# Copper oxide and its ligand: what changes the fraction used?

**Student:** Here is the question I'm stuck on. Excess CuO sits under hexafluoroacetylacetone, Hhfac, at 500 K and a constant total pressure of 1 kPa. The feed is pure ligand. How does the equilibrium fraction of ligand used respond if I

1. double the pressure,
2. dilute with argon,
3. let some water into the feed,
4. warm the vessel to 520 K, or
5. raise the pressure to 20 kPa?

Each change is made alone, from the same starting state.

**Lecturer:** Write HL for Hhfac and M for Cu:

$$\mathrm{MO(s)+2HL(g)\rightleftharpoons ML_2(g)+H_2O(g)}$$

We take ideal gases, pure MO that never runs out, this reaction alone, and water that stays gaseous. Per mole of HL fed, let $x$ moles of MO react. The gas then holds $1-2x$ of HL, $x$ of ML₂ and $x$ of H₂O. The total is 1 mole, whatever $x$ is, so

$$K=\frac{x^2}{(1-2x)^2},\qquad f=2x=\frac{2\sqrt K}{1+2\sqrt K}.$$

Here $f$ is the fraction of ligand used, and $K$ is built from partial pressures divided by $p^\circ=$ 100 kPa. For numbers we need a model: I assume $K=$ 0.04 at 500 K, and an assumed saturation pressure of ML₂ of 1 kPa at that temperature. The results belong to this model. It gives $f_0=$ 0.286.

## Change 1: double the pressure

**Student:** Pressure pushes gas into the solid. More ligand must be used.

**Lecturer:** Count the gas molecules on each side.

**Student:** Two on the left, two on the right. So there's no side for the pressure to favour?

**Lecturer:** None. The prediction is zero change. In the calculation, each partial pressure is a mole fraction times $P$, and

$$K=\frac{(xP/p^\circ)(xP/p^\circ)}{\left[(1-2x)P/p^\circ\right]^2},$$

so $P$ cancels. We do have to check that ML₂ stays gaseous. At 2 kPa its partial pressure is $x_0P=$ 0.286 kPa, below saturation. The fraction stays at 0.286.

## Change 2: dilute with argon

**Student:** Argon, then. I add 3 moles per mole of ligand at the original total pressure. The ligand is thinner, so surely less of it reacts.

**Lecturer:** The products are thinner too. Argon takes no part in the reaction, and it multiplies all three reactive partial pressures by the same factor, $1/(1+a)$, with $a$ the moles of argon per mole of HL. Two such factors stand above the line in $K$ and two below. The predicted change is zero again, and the calculated fraction is again 0.286.

## Change 3: water in the feed

**Student:** Now I add $w=$ 0.05 moles of water per mole of HL. Water is a product, so $f$ falls. I'd say each added water molecule undoes one reaction and frees two ligands, so $f$ drops by $2w$.

**Lecturer:** The sign is right, the size isn't. With water present,

$$K=\frac{x(x+w)}{(1-2x)^2}.$$

Take logarithms and differentiate at $w=0$, with $K$ fixed:

$$\left(\frac{2}{x}+\frac{4}{1-2x}\right)dx+\frac{dw}{x}=0.$$

The bracket equals $2/[x(1-2x)]$. Hence $dx=-\tfrac12(1-2x)\,dw$, and

$$df=-(1-f)\,dw.$$

**Student:** So the slope is smaller than 1 in size, not 2. The estimated drop is $(1-f_0)w=$ 0.0357.

**Lecturer:** Now the full calculation. With $r=2\sqrt K$, the equilibrium condition is the quadratic

$$(1-r^2)x^2+(w+r^2)x-\frac{r^2}{4}=0.$$

Its root with positive amounts of all gases gives

$$f=\frac{r^2}{w+r^2+\sqrt{w^2+2r^2w+r^2}}.$$

This yields $f=$ 0.253, a drop of 0.0327. The linear estimate was slightly too large, because the slope weakens as $f$ falls short of its starting value along this curve. At the final water content the slope is −0.599, against −0.714 at the start.

## Change 4: warm the vessel

**Student:** For 520 K I need the sign of the reaction enthalpy.

**Lecturer:** The model assumes $\Delta H^\circ=$ 40 kJ/mol, constant over this interval. What do you predict?

**Student:** The reaction absorbs heat, so $K$ and $f$ rise. By the same factor?

**Lecturer:** Rearrange the result:

$$\frac{f}{1-f}=2\sqrt K,\qquad\text{so}\qquad \frac{d\ln f}{d\ln K}=\frac{1-f}{2}.$$

The relative response of $f$ is less than half that of $K$. With the van 't Hoff equation, $d\ln K/dT=\Delta H^\circ/(RT^2)$, the estimate is

$$\Delta f\approx\frac{f_0(1-f_0)}{2}\,\frac{\Delta H^\circ\,\Delta T}{RT_0^2},$$

which is 0.0393. For the calculation, integrate:

$$K(T)=K(T_0)\exp\left[-\frac{\Delta H^\circ}{R}\left(\frac1T-\frac1{T_0}\right)\right].$$

$K$ grows by a factor of 1.45, to 0.0579, and $f$ becomes 0.325. That is a rise of 0.0392.

**Student:** And ML₂ still doesn't condense?

**Lecturer:** Since $x<\tfrac12$, its partial pressure is below half the total pressure, and so below the saturation pressure at 500 K. Vaporisation absorbs heat, so warming raises the saturation pressure further.

## Change 5: raise the pressure to 20 kPa

**Student:** That one is free. Pressure cancels, so the change is zero.

**Lecturer:** Check the condition you checked in change 1.

**Student:** $x_0P$ would be 2.86 kPa. That's above saturation, so ML₂ condenses.

**Lecturer:** It starts to do so at $P^*=p_\mathrm{sat}/x_0=$ 7 kPa. Beyond that, the mole fraction of ML₂ in the gas is pinned at $s=p_\mathrm{sat}/P$. Predict the sign.

**Student:** Here $s=$ 0.0500, while the uncondensed gas would have 0.143. A product is being held down, so more ligand reacts and $f$ rises.

**Lecturer:** And the size: to keep $K$ fixed, the ratio $y_{\mathrm{H_2O}}/y_{\mathrm{HL}}^2$ of mole fractions must grow by a factor of $x_0/s=$ 2.86. To turn that into $f$, let the condensate be pure ML₂ that leaves the oxide accessible, and neglect the effect of pressure on the condensed phases. If $N$ moles of gas remain, then $N=(1-2x)+x+sN$, so $N=(1-x)/(1-s)$ and

$$K=\frac{s\,(x/N)}{\left[(1-2x)/N\right]^2}=\frac{s}{1-s}\,\frac{x(1-x)}{(1-2x)^2}.$$

With $1-2x=1-f$, $4x(1-x)=1-(1-f)^2$ and again $r=2\sqrt K$, this becomes

$$f=1-\left[1+\frac{r^2(1-s)}{s}\right]^{-1/2}.$$

The fraction is now 0.502, a rise of 0.217.

**Student:** Does it join the old formula at $P^*$?

**Lecturer:** Put $s=x_0=\sqrt K/(1+2\sqrt K)$. The square bracket becomes $(1+2\sqrt K)^2$, and the old result returns. Above $P^*$, raising $P$ lowers $s$ and raises $f$.

The fraction of ligand used, $f$, is plotted here against the total pressure $P$ for a feed of pure ligand at 500 K, with $K=$ 0.04 and $p_\mathrm{sat}=$ 1 kPa. It stays level at 0.286 up to $P^*=$ 7 kPa, where the two formulas meet in a kink, and then climbs to 0.502 at 20 kPa.

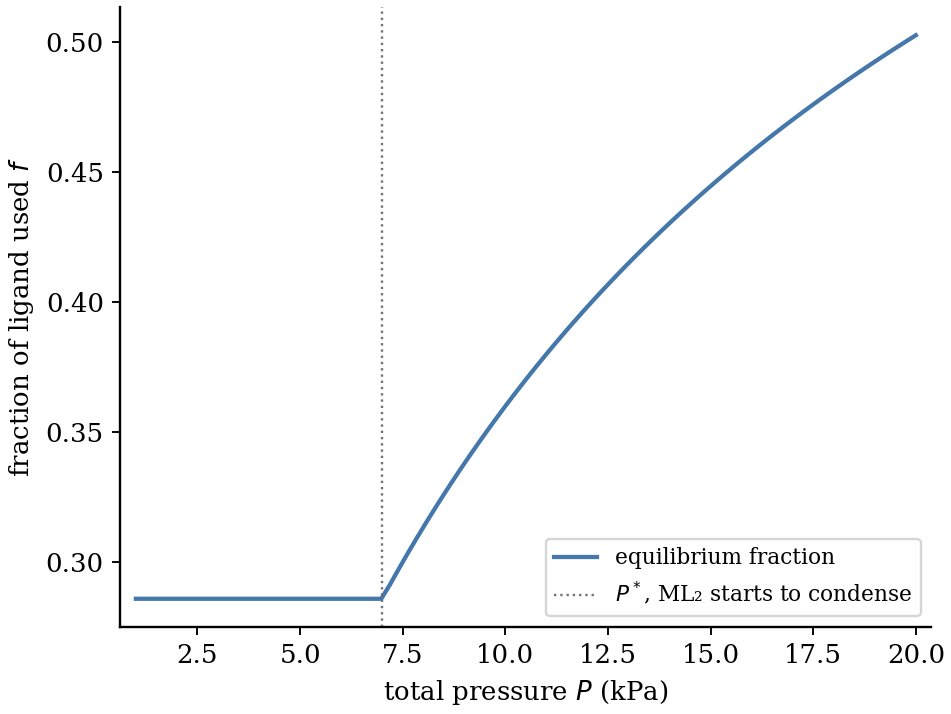

**Student:** Then my answers are:

| Change from the starting state | Fraction used | Change in fraction |
|---|---|---|
| Pressure to 2 kPa | 0.286 | 0 |
| 3 mol argon per mol HL | 0.286 | 0 |
| 0.05 mol water per mol HL | 0.253 | −0.0327 |
| Temperature to 520 K | 0.325 | 0.0392 |
| Pressure to 20 kPa, with condensation | 0.502 | 0.217 |